SCALING OF PLASMA DENSITY WITH POWER IN A SYMMETRIC CAPACITIVE DISCHARGE

1. Premises and conventions

Two equal electrodes, each of area A, face a quasineutral bulk of width d. Side losses are left out. The density n is uniform in the bulk and equals the ion density in both sheaths.

- Peak amplitudes are used. V₁ is the rf voltage amplitude across the two sheaths in series; the bulk voltage is not part of it.
- e > 0. Tₑ, E_c and W₀ are in volts. E_c is the collisional energy loss per ion pair created. m and M are the electron and ion masses.
- Ions reach each sheath at u_B = √(eTₑ/M) and respond to the mean field.
- The sheaths hold no electrons, and each sheath width touches zero once per cycle. Electrons escape at that moment.
- Electrons are heated by bulk collisions at a constant frequency ν. Bulk displacement current is left out.
- Gas density is fixed. Particle balance, ν_iz d = 2u_B, then fixes Tₑ independently of n.

2. Sheath voltage

For a sinusoidal current the sheath widths are s₀(1 ± cos ωt). Poisson's equation gives a drop e n s²/(2ε₀) in each. The difference of the two drops is sinusoidal, with amplitude

V₁ = 2e n s₀²/ε₀.

Since ⟨(1 + cos ωt)²⟩ = 3/2, the mean drop in one sheath is

V̄ = 3e n s₀²/(4ε₀) = 3V₁/8.

3. Why n is proportional to V₁

The bulk current amplitude is J₁ = e n ω s₀, so J₁² = e n ω² ε₀V₁/2. The mean resistive power is

P_e = A m ν d J₁²/(2e²n) = A m ε₀ ν d ω² V₁/(4e).

The density has cancelled. Each lost electron–ion pair costs the electrons

W₀ = E_c + 2Tₑ + Tₑ/2.

Here 2Tₑ is the mean energy of an electron in a one-way Maxwellian flux. Tₑ/2 is the ion energy at u_B; with equal mean fluxes, the presheath field takes it from the electrons. Setting P_e = 2eA u_B n W₀ gives

n = gV₁,  g = m ε₀ ν d ω²/(8e² u_B W₀).

Then s₀² = ε₀/(2eg) does not depend on V₁. A change of power at fixed gap and frequency therefore leaves d unchanged.

4. Total power

The ion current e n u_B A falls through V̄ at each electrode. Adding this work to P_e:

P = 2eA u_B n [W₀ + 3n/(8g)].

5. Dimensional analysis

Take n, P/A, u_B, eW₀ and g/e. In mass, length and time the last three are independent, so two dimensionless groups remain:

n/(gW₀) and P/(eA u_B g W₀²).

Hence n = gW₀ F[P/(eA u_B g W₀²)]. The power balance supplies F. Define

V_c = 8W₀/3,  n_c = gV_c,
P_c = 2eA u_B n_c W₀ = 2ε₀ m A ν d ω² W₀/(3e),
x = n/n_c = V₁/V_c,  p = P/P_c.

The balance becomes p = x + x², with positive root

x = [√(1 + 4p) − 1]/2.

The term x is electron power and x² is ion acceleration in the sheaths, both in units of P_c.

6. Limits and leading corrections

Small p: expanding the root gives x = p − p² + …, so

n ≈ P/(2eA u_B W₀) · [1 − 3P/(16eA u_B g W₀²)].

Large p: write √(1 + 4p) = 2√p √(1 + 1/(4p)). Then x = √p − 1/2 + 1/(8√p) − …, so

n ≈ √[4gP/(3eA u_B)] − 4gW₀/3.

The binomial series converge for p < 1/4 and p > 1/4 respectively.

The errors of the bare power laws follow from the balance:
linear law / full n = p/x = 1 + x;
square-root law / full n = √p/x = √(1 + 1/x).

The local exponent is

d ln n/d ln P = (1 + x)/(1 + 2x),

which falls from 1 to 1/2.

7. Each parameter in turn

Let G = ν d ω². Then n_c ∝ G/u_B and p ∝ P/(A G W₀). Each row varies one quantity at fixed values of the others.

Quantity | n for p ≪ 1 | n for p ≫ 1 | p ≪ 1 means
P | P | P^(1/2) | small P
A | A⁻¹ | A^(−1/2) | large A
G | G⁰ | G^(1/2) | large G
W₀ | W₀⁻¹ | W₀^(−1/2) | large W₀
u_B | u_B⁻¹ | u_B⁻¹ | p does not contain u_B

The correction factors are 1 − p on the left and 1 − 1/(2√p) on the right. For frequency at fixed P, ν and d, the density rises as ω at low ω and levels off at high ω.

8. Crossovers

The two power laws intersect at p = 1. Solved for single parameters, this reads

P_× = P_c,
ω_× = √[3eP/(2ε₀ m A ν d W₀)],
W₀,× = 3eP/(2ε₀ m A ν d ω²),
A_× = 3eP/(2ε₀ m ν d ω² W₀).

Electron and ion-acceleration powers are equal at x = 1, where V₁ = V_c, p = 2 and the exponent is 2/3.

Two premises bound the voltage:

- An electron-free sheath needs λ_D ≪ s₀. Since λ_D²/s₀² = 2Tₑ/V₁, this means V₁ ≫ 2Tₑ.
- Ion response to the mean field needs ω_pi ≪ ω. Since ω_pi²/ω² = V₁/V_i with V_i = 8M u_B W₀/(m ν d), this means V₁ ≪ V_i.

The linear regime is thus 2Tₑ ≪ V₁ ≪ V_c, and the square-root regime is V_c ≪ V₁ ≪ V_i. All limits in section 7 are read within these bounds.

9. Argon deposition reactor: model numbers

Given: f = 40.68 MHz, V₁ = 100 V, M = 39.948 amu.
Assumed: A = 0.07 m², d = 3 cm, ν = 2 × 10⁸ s⁻¹, Tₑ = 3 V, E_c = 50 V.
The results belong to this model reactor.

W₀ = 57.5 V
u_B = 2690 m/s
g = 9.95 × 10¹³ m⁻³ V⁻¹
s₀ = 0.527 mm
V_c = 153 V
P_c = 53.0 W

At the stated voltage:

n = 9.95 × 10¹⁵ m⁻³
V̄ = 37.5 V
P = 57.1 W
x = 0.652, p = 1.08
share of power in sheath ion acceleration, x/(1 + x) = 0.395
local exponent = 0.717

The linear law gives 1.65 times the full density, and the square-root law 1.59 times. At this power the frequency crossover is ω_×/(2π) = 42.2 MHz.

The voltage bounds are 2Tₑ = 6 V and V_i = 1.50 × 10⁴ V. The bulk ratio of displacement to conduction current, ω√(ω² + ν²)/ω_p², is 0.0026.

Two further voltages show the approach to the limits. The two-term column uses the series that converges at that p.

V₁ (V) | P (W) | n (m⁻³) | two-term n (m⁻³) | exponent
20 | 7.81 | 1.99 × 10¹⁵ | 1.92 × 10¹⁵ | 0.897
100 | 57.1 | 9.95 × 10¹⁵ | 8.21 × 10¹⁵ | 0.717
1000 | 2600 | 9.95 × 10¹⁶ | 9.92 × 10¹⁶ | 0.536

In the first row λ_D²/s₀² = 0.30; in the last, ω_pi²/ω² = 0.067. These ratios measure how well each row meets the two voltage premises.

The full density runs below both power laws, following the linear law at low power and the square-root law at high power; the two laws cross at P_c = 53.0 W. The curves show n against P for the model reactor at f = 40.68 MHz, with A, d, ν, Tₑ and E_c fixed at the values assumed above.

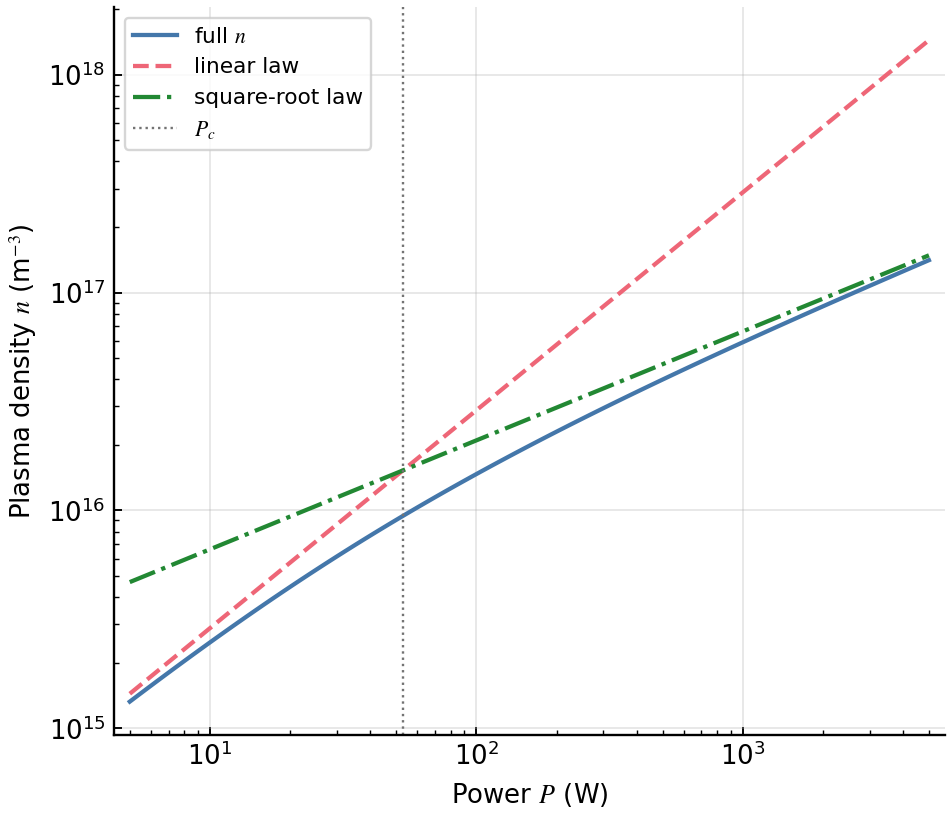

